# When a core level loses its quasiparticle: the single-pole GW model

A GW calculation of a core-level binding energy starts from a level supplied by an earlier mean-field calculation. This tutorial reduces the self-energy to one pole and solves the model in closed form. The solution shows how the position of the starting level sets the weight of the core line, when the line ceases to be the dominant peak, and why updating the starting level repairs its energy. The last section applies the formulas to a model of the N 1s level of an ammonia molecule.

## 1. Premises and conventions

Frequencies are written as energies, so $\hbar$ does not appear. Energies are measured from the vacuum level. A line at $\omega$ has binding energy $B=-\omega$, so a *shallower* level has a larger $\omega$ and a smaller $B$. The symbol $\eta$ is a positive infinitesimal.

The model rests on five premises.

1. One occupied core spin-orbital is treated, and matrix elements that mix it with other orbitals are dropped.
2. Its static energy is $\varepsilon_x$. This contains the kinetic energy, the nuclear attraction, the Hartree potential and the bare exchange, and it stays fixed when the starting level changes.
3. The Green's function inside the self-energy has its pole at the starting level $\varepsilon_0$:
$$G_0(\omega)=\frac{1}{\omega-\varepsilon_0-i\eta}.$$
4. The dynamic part of the screened interaction, taken between core densities, has one excitation energy $\Omega>0$ and one coupling energy $g>0$:
$$W_c(\omega')=g^2\left[\frac{1}{\omega'-\Omega+i\eta}-\frac{1}{\omega'+\Omega-i\eta}\right].$$
5. $\Omega$ and $g$ stay fixed throughout. Self-consistency will update the level in $G_0$ but not $W_c$.

## 2. The self-energy has one pole

The correlation part of the GW self-energy is

$$\Sigma_c(\omega)=\frac{i}{2\pi}\int_{-\infty}^{\infty}d\omega'\,G_0(\omega+\omega')\,W_c(\omega').$$

As a function of $\omega'$, the factor $G_0(\omega+\omega')$ has its pole at $\omega'=\varepsilon_0-\omega+i\eta$, in the upper half-plane. Each of the two terms of $W_c$, multiplied by $G_0$, decays as $1/\omega'^2$, so the contour may be closed by a large arc in the lower half-plane.

The second term of $W_c$ has its pole at $-\Omega+i\eta$, also in the upper half-plane. The lower contour then encloses nothing, and this term gives zero.

The first term has its pole at $\Omega-i\eta$, in the lower half-plane. The contour runs clockwise, which gives a factor $-2\pi i$ times the residue:

$$\Sigma_c(\omega)=\frac{i}{2\pi}(-2\pi i)\frac{g^2}{\omega+\Omega-\varepsilon_0-i\eta}
=\frac{g^2}{\omega-\varepsilon_0+\Omega-i\eta}.$$

Away from the pole, $\eta$ can be set to zero:

$$\Sigma_c(\omega)=\frac{g^2}{\omega-\varepsilon_0+\Omega}.$$

The pole lies at $\varepsilon_0-\Omega$. It represents a core hole accompanied by one excitation of the surrounding electrons, with the hole placed at the starting energy.

## 3. Two roots

The core Green's function follows from Dyson's equation,

$$G(\omega)=\frac{1}{\omega-\varepsilon_x-\Sigma_c(\omega)},$$

and its poles satisfy

$$\omega=\varepsilon_x+\frac{g^2}{\omega-\varepsilon_0+\Omega}.$$

Measure the energy from the self-energy pole and define

$$x=\omega-\varepsilon_0+\Omega,\qquad D=\varepsilon_x-\varepsilon_0+\Omega.$$

Then $\omega-\varepsilon_x=x-D$. The pole condition becomes $x-D=g^2/x$, or

$$x^2-Dx-g^2=0.$$

With $S=\sqrt{D^2+4g^2}$, the roots are

$$x_\pm=\frac{D\pm S}{2},\qquad \omega_\pm=\varepsilon_0-\Omega+x_\pm .$$

Because $S>|D|$, one has $x_+>0$ and $x_-<0$. The upper root therefore lies above the self-energy pole and the lower root below it. The pole condition can also be written $\omega_\pm=\varepsilon_x+g^2/x_\pm$. Hence the upper root lies above $\varepsilon_x$, which lowers its binding energy, and the lower root lies below $\varepsilon_x$.

## 4. The weight of each root

Near a simple pole $\omega_\pm$, the denominator of $G$ is $(\omega-\omega_\pm)[1-\Sigma_c'(\omega_\pm)]$ to first order. The residue, which is the weight of the line, is therefore

$$Z_\pm=\frac{1}{1-\Sigma_c'(\omega_\pm)}.$$

Differentiating $g^2/x$ gives $\Sigma_c'=-g^2/x^2$, so

$$Z_\pm=\frac{x_\pm^2}{x_\pm^2+g^2}.$$

The product of the two roots of the quadratic is $x_+x_-=-g^2$, and their difference is $x_+-x_-=S$. For the upper root,

$$x_+^2+g^2=x_+^2-x_+x_-=x_+S.$$

Thus $Z_+=x_+/S$, or

$$\boxed{Z_+=\frac12\left[1+\frac{D}{\sqrt{D^2+4g^2}}\right]}$$

The same steps for the lower root give $Z_-=-x_-/S=\tfrac12[1-D/S]$. The two weights add up to 1.

### The same result as a two-level problem

Consider the symmetric matrix

$$M=\begin{pmatrix}\varepsilon_x & g\\ g & \varepsilon_0-\Omega\end{pmatrix}$$

with eigenvector $(a,b)$ and eigenvalue $\omega$. Its second row gives $b=ga/(\omega-\varepsilon_0+\Omega)=ga/x$. Inserting this in the first row gives the pole condition of Section 3. The normalised weight on the first component is

$$\frac{a^2}{a^2+b^2}=\frac{1}{1+g^2/x^2}=Z.$$

The one-pole GW problem is therefore a level repulsion between the bare hole at $\varepsilon_x$ and the hole with one excitation at $\varepsilon_0-\Omega$. The quantity $D$ is the distance between these two levels before they couple.

The matrix also yields a sum rule. Expanding its first diagonal element in eigenvectors gives

$$Z_+\omega_++Z_-\omega_-=\varepsilon_x .$$

The centre of gravity of the spectrum does not depend on the starting level. A change of $\varepsilon_0$ moves the lines and redistributes their weight around a fixed mean.

## 5. Where the quasiparticle is lost

Call the upper root the quasiparticle as long as it carries more than half of the weight. From the boxed formula, $Z_+>1/2$ requires $D>0$. The limit is

$$D=0\quad\Longleftrightarrow\quad \varepsilon_0=\varepsilon_x+\Omega .$$

A starting level that lies above the *static* level by $\Omega$ thus gives $Z_+=Z_-=1/2$. In the matrix picture, the hole with one excitation has become degenerate with the bare hole, and the two mix equally. The roots are then $\omega_\pm=\varepsilon_x\pm g$.

If the starting level is shallower still, $D$ is negative and the lower root carries the larger weight. For $\varepsilon_0\to\infty$ one has $D\to-\infty$, with the following consequences:

- $x_+=g^2/|x_-|\to0$, so the upper root approaches the self-energy pole at $\varepsilon_0-\Omega$, and $Z_+\to0$.
- $x_-\to-\infty$, so the lower root approaches $\varepsilon_x$, and $Z_-\to1$.

In that limit the dominant line contains no relaxation at all.

## 6. The reference: a hole coupled to one oscillator

To judge the energies, a reference with the same $\varepsilon_x$, $\Omega$ and $g$ is needed. Let the excitation be a harmonic oscillator with operators $b$ and $b^\dagger$, in its ground state as long as the core level is filled. Removing the core electron switches on a linear force. Relative to the initial energy, the Hamiltonian of the ionised system is

$$H_h=-\varepsilon_x+\Omega\,b^\dagger b+g\,(b+b^\dagger).$$

The link to GW follows by keeping the states with zero and one quantum. A line appears at $\omega=-E$ for each eigenvalue $E$ of $H_h$. The truncated matrix of $-H_h$ has diagonal elements $\varepsilon_x$ and $\varepsilon_x-\Omega$ and off-diagonal elements $-g$. The sign of $g$ affects neither eigenvalues nor weights, so this is the matrix $M$ with $\varepsilon_0=\varepsilon_x$.

Without truncation, the square can be completed. With $\lambda=g/\Omega$,

$$H_h=-\varepsilon_x-\frac{g^2}{\Omega}+\Omega\,(b^\dagger+\lambda)(b+\lambda).$$

The shifted operators obey the same commutation relation as $b$ and $b^\dagger$, so the last term has eigenvalues $n\Omega$ with $n=0,1,2,\dots$ The lines of the reference lie at

$$\omega_n=\varepsilon_x+\frac{g^2}{\Omega}-n\Omega .$$

The line with $n=0$ is the fully relaxed core level,

$$\omega^*=\varepsilon_x+R,\qquad R=\frac{g^2}{\Omega},$$

where $R$ is the relaxation energy.

Its weight is the squared overlap of the old and new oscillator ground states. The new ground state obeys $b|s\rangle=-\lambda|s\rangle$, so its components are $c_n=c_0(-\lambda)^n/\sqrt{n!}$. Normalisation gives $c_0^2\,e^{\lambda^2}=1$, and the weight is

$$Z^{\rm ref}=e^{-\lambda^2}.$$

## 7. Eigenvalue self-consistency restores the relaxation

Now require the starting level to equal the resulting line, $\varepsilon_0=\omega$. Then $x=\omega-\varepsilon_0+\Omega=\Omega$, and the pole condition gives at once

$$\boxed{\omega=\varepsilon_x+\frac{g^2}{\Omega}=\omega^*}$$

This is the relaxed energy of the reference. Since $x=\Omega$ is positive, the solution belongs to the upper root. The lower root has $x_-<0$ and cannot be self-consistent.

The weight at self-consistency follows from $Z=x^2/(x^2+g^2)$ with $x=\Omega$:

$$Z^*=\frac{1}{1+\lambda^2}.$$

Two consequences follow.

- $Z^*>1/2$ requires $g<\Omega$, or equivalently $R<\Omega$. Under this condition self-consistency also restores the dominance of the upper root.
- The energy agrees with the reference, but the weight does not. Since $e^{\lambda^2}>1+\lambda^2$ for $\lambda>0$, the GW weight $Z^*$ exceeds $Z^{\rm ref}$.

The threshold of Section 5 can now be referred to the relaxed level. The weight falls to 1/2 when $\varepsilon_0$ lies above $\omega^*$ by $\Omega-R$. For $g<\Omega$ this distance is positive and smaller than $\Omega$.

### Convergence of the iteration

In practice the condition is reached by inserting $\omega_+$ as the next $\varepsilon_0$. Differentiate the pole condition with respect to both input levels:

$$d\omega=d\varepsilon_x-\frac{g^2}{x^2}\,(d\omega-d\varepsilon_0).$$

Collecting $d\omega$ and using $Z=1/(1+g^2/x^2)$ gives

$$d\omega=Z\,d\varepsilon_x+(1-Z)\,d\varepsilon_0 .$$

At fixed $\varepsilon_x$, an error of the starting level is passed on with the factor $1-Z_+$, which lies between 0 and 1. Let $\delta_n$ be the distance of the $n$-th iterate from $\omega^*$. The mean value theorem gives

$$\delta_{n+1}=[1-Z_+(\xi)]\,\delta_n,$$

with $\xi$ between the iterate and $\omega^*$. The distance keeps its sign and shrinks. Because $D/S$ increases with $D$, the factor $1-Z_+$ increases with $\varepsilon_0$. It is therefore bounded by its value at the higher of the first starting level and $\omega^*$. This bound is below 1, so the iteration on the upper root converges from any start. Near the end, each step reduces the error by the factor $1-Z^*$.

The differential relation also governs chemical shifts between two sites with equal $g$ and $\Omega$. For small shifts, a one-shot calculation mixes the static shift $d\varepsilon_x$ with the shift $d\varepsilon_0$ of the starting levels. At self-consistency $d\varepsilon_0=d\omega$, and the relation reduces to $d\omega=d\varepsilon_x$.

### Which root to follow

Suppose the program picks the heavier root instead. If $D<0$, it first takes $\omega_-$, which lies below $\varepsilon_x$. With this value as the new starting level, $D$ exceeds $\Omega$, and the upper root is the heavier one. The later iterates rise towards $\omega^*$ without passing it, so $D$ stays above $\Omega-R$. For $g<\Omega$ this is positive, the choice remains on the upper root, and the iteration converges to the same $\omega^*$.

## 8. A linearised solution hides the loss

The pole condition can be approximated by expanding $\Sigma_c$ to first order about $\varepsilon_0$. There $\Sigma_c(\varepsilon_0)=g^2/\Omega$ and $\Sigma_c'(\varepsilon_0)=-g^2/\Omega^2$. The linear equation has the single solution

$$\omega_{\rm lin}=\varepsilon_0+Z^*(\omega^*-\varepsilon_0),\qquad Z^*=\frac{1}{1+g^2/\Omega^2}.$$

The weight in this formula does not depend on $\varepsilon_0$. It gives no warning when the true weight $Z_+$ drops below 1/2. A reliable diagnosis in this model solves for both roots and evaluates the derivative at each root, rather than at the starting level.

## 9. Numerical illustration: a model N 1s level of ammonia

All input values here are assumed parameters of a model, so the results belong to the model and are not predictions for the molecule. The assumed static level has a binding energy of 420 eV. The assumed excitation energy is $\Omega=$ 30 eV and the assumed coupling is $g=$ 20 eV. The assumed shallow starting level has a binding energy of 380 eV.

**Reference.** The relaxation energy is $R=g^2/\Omega=$ 13.3 eV. The relaxed line has a binding energy of 406.7 eV and a reference weight of 0.641.

**Threshold.** The upper root loses its majority when the starting binding energy falls below 390.0 eV. The shallow start has passed this point.

The loss of the majority at $D=0$ is shown by plotting the weights $Z_\pm$ against the starting binding energy, with the static binding energy fixed at 420 eV, $\Omega=$ 30 eV and $g=$ 20 eV. The two curves cross at the threshold, and for shallower starting levels, to its left, the lower root is the heavier one. The exchange is gradual, so the upper root keeps an appreciable weight just beyond the crossing.

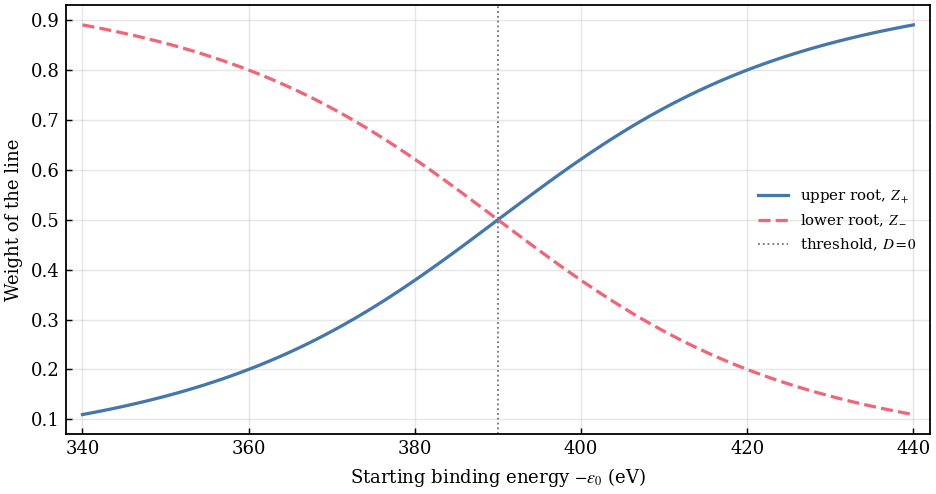

**One-shot results.** The table uses $x_\pm=(D\pm S)/2$ and the weight formula for four starting levels.

| Starting level | $-\varepsilon_0$ (eV) | $D$ (eV) | Upper root $B$ (eV) | $Z_+$ | Lower root $B$ (eV) |
|---|---|---|---|---|---|
| Static level | 420.0 | 30.0 | 410.0 | 0.800 | 460.0 |
| Self-consistent | 406.7 | 16.7 | 406.7 | 0.692 | 450.0 |
| Threshold | 390.0 | 0 | 400.0 | 0.500 | 440.0 |
| Shallow | 380.0 | -10.0 | 394.4 | 0.379 | 435.6 |

From the shallow start, the upper root underestimates the relaxed binding energy by 12.3 eV. The heavier lower root overestimates it by 28.9 eV. Neither root of the one-shot calculation gives the relaxed level.

**Linearised result.** The same start gives a binding energy of 398.5 eV with an apparent weight of 0.692, although the upper root carries a weight of 0.379.

**Self-consistency.** Reinserting the upper root gives the successive binding energies 394.4, 402.1, 405.1 and 406.2 eV. They approach the relaxed value of 406.7 eV. The limiting error factor per step is $1-Z^*=$ 0.308, and the weight of the upper root rises to $Z^*=$ 0.692. The quasiparticle has regained its majority, and its energy contains the full relaxation $g^2/\Omega$.